Dear colleague,

Five anneals of silicon under its oxide suffice to infer the enthalpy and the entropy of solution of interstitial oxygen. The readings below are made for this exercise and rounded as data are. Each is the equilibrium concentration $C_i$ of interstitial oxygen in silicon at the interface with silica.

| Anneal temperature (°C) | $C_i$ (cm$^{-3}$) |
|---|---|
| 1100 | 2.71 × 10¹⁷ |
| 1150 | 4.48 × 10¹⁷ |
| 1200 | 6.66 × 10¹⁷ |
| 1250 | 9.93 × 10¹⁷ |
| 1300 | 1.49 × 10¹⁸ |

The errors are stated for $\ln C_i$. Each reading has an independent error $\varepsilon_i$ of mean zero and standard deviation $\sigma=$ 0.03, rounding included. All readings share one calibration error $\eta$, independent of the $\varepsilon_i$, with mean zero and standard deviation $\sigma_c=$ 0.05. Temperatures are taken as free of error. The model crystal has an assumed density of silicon atoms $N_{\rm Si}=$ 5 × 10²² cm$^{-3}$.

**Problem.** Find the enthalpy $H$ and the nonconfigurational entropy $S$ of solution per oxygen atom, their errors, and the error of the fitted solubility at 1200 °C.

**The model**

Each silicon atom has four bonds, each shared by two atoms, so a crystal of $N$ atoms offers $M=2N$ bond sites. Let each site hold at most one oxygen atom, and let the oxygen atoms not interact. With $n$ atoms dissolved there are $\binom{M}{n}$ arrangements, and adding one more multiplies this number by $(M-n)/(n+1)$. If $g$ is the free energy of adding oxygen to a specified bond, then for $n\gg1$

$$\mu_{\rm O}=g+k_BT\ln\frac{n}{M-n}.$$

Silica in contact with silicon exchanges oxygen by $\mathrm{SiO_2}\rightleftharpoons\mathrm{Si}+2\,\mathrm{O_i}$, which fixes $\mu_{\rm O}=(\mu_{\rm SiO_2}-\mu_{\rm Si})/2$. Define $H-TS=g-(\mu_{\rm SiO_2}-\mu_{\rm Si})/2$. The entropy $S$ then contains vibrations and any multiplicity of positions around one bond, but not the choice among bonds. For $n\ll M$ the two expressions for $\mu_{\rm O}$ give

$$C_s=2N_{\rm Si}\,e^{S/k_B}\,e^{-H/(k_BT)}.$$

Replacing $M-n$ by $M$ changes $\ln C_s$ by 1.5 × 10⁻⁵ at the highest reading, less than a hundredth of $\sigma$.

**The inversion**

Take $H$ and $S$ as constant over the five temperatures. With $T_i$ the Celsius reading plus 273.15 K, set

$$u_i=\frac{1}{k_BT_i},\qquad y_i=\ln\frac{C_i}{2N_{\rm Si}},\qquad s=\frac{S}{k_B}.$$

The model is the straight line $y=s-Hu$. Bars denote means over the five readings, and $D=\sum_i(u_i-\bar u)^2$. Minimising $\sum_i(y_i-s+Hu_i)^2$ gives

$$H=-\frac{1}{D}\sum_i(u_i-\bar u)\,y_i,\qquad s=\bar y+H\bar u.$$

The data yield $H=$ 1.566 eV and $S/k_B=$ 0.43. The sum of squared residuals divided by $\sigma^2$ is 1.4. Its expected value under the model is $5-2=3$, since two parameters are fitted and $\eta$ is absorbed by $s$.

Minimising the sum of squares gives the straight line $y=s-Hu$, plotted here with the five readings $y_i$ for $N_{\rm Si}=$ 5 × 10²² cm$^{-3}$. The readings lie close to the line, whose slope is $-H$.

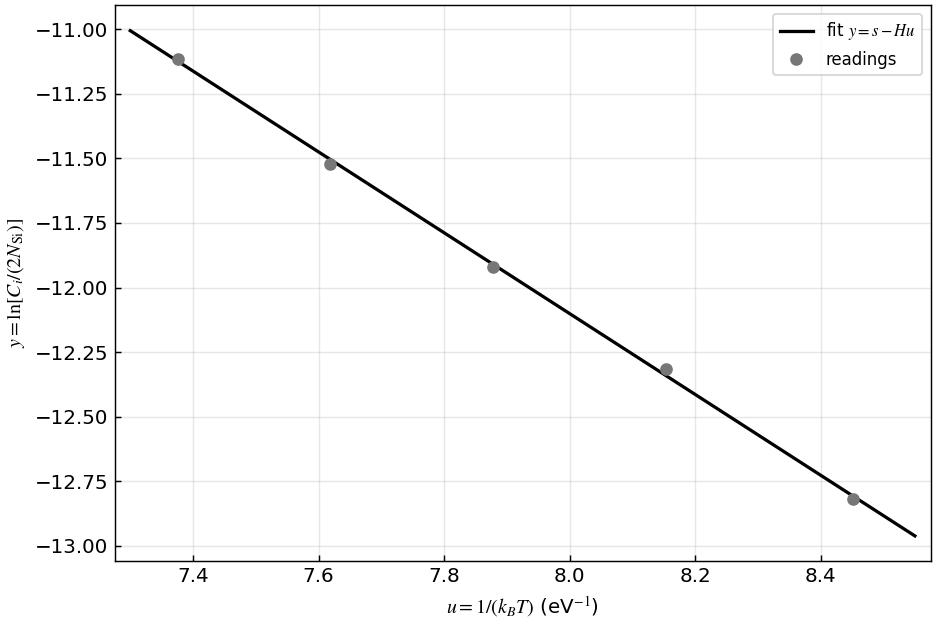

**How the errors carry through**

Put $y_i\to y_i+\varepsilon_i+\eta$ into the two solutions. Because $\sum_i(u_i-\bar u)=0$, the calibration error drops out of $H$:

$$\delta H=-\frac1D\sum_i(u_i-\bar u)\,\varepsilon_i,\qquad \delta s=\bar\varepsilon+\eta+\bar u\,\delta H.$$

The same zero sum makes $\bar\varepsilon$ and $\delta H$ uncorrelated. Hence

$$\sigma_H^2=\frac{\sigma^2}{D},\qquad \sigma_s^2=\frac{\sigma^2}{5}+\sigma_c^2+\bar u^2\sigma_H^2,\qquad \mathrm{cov}(s,H)=\bar u\,\sigma_H^2 .$$

The standard errors are 0.035 eV for $H$ and 0.28 for $S/k_B$, with a correlation coefficient of 0.983. The inferred $S$ lies within two standard errors of zero, so at that level its sign is not determined.

For the fitted solubility at $u=1/(k_BT)$, the errors of $s$ and $H$ combine to

$$\delta\ln C_s=\bar\varepsilon+\eta-(u-\bar u)\,\delta H,$$

$$\sigma_{\ln C}^2=\frac{\sigma^2}{5}+\sigma_c^2+(u-\bar u)^2\sigma_H^2 .$$

At 1200 °C the fit gives $C_s=$ 6.73 × 10¹⁷ cm$^{-3}$ with $\sigma_{\ln C}=$ 0.052. One standard error spans 6.39 × 10¹⁷ to 7.09 × 10¹⁷ cm$^{-3}$. Leaving out the covariance would give $\sigma_{\ln C}=$ 0.40 instead. When you pass on $H$ and $S$, please pass on their covariance too.

Two changes to your experiment act differently. Repeating the whole set with the same calibration reduces the contribution of $\sigma$ but leaves that of $\sigma_c$. A recalibration that multiplies every $C_i$ by $f$ adds $\ln f$ to $S/k_B$ and leaves $H$ unchanged. Multiplying the assumed $N_{\rm Si}$ by $f$ subtracts $\ln f$ from $S/k_B$ and leaves both $H$ and the fitted solubility unchanged.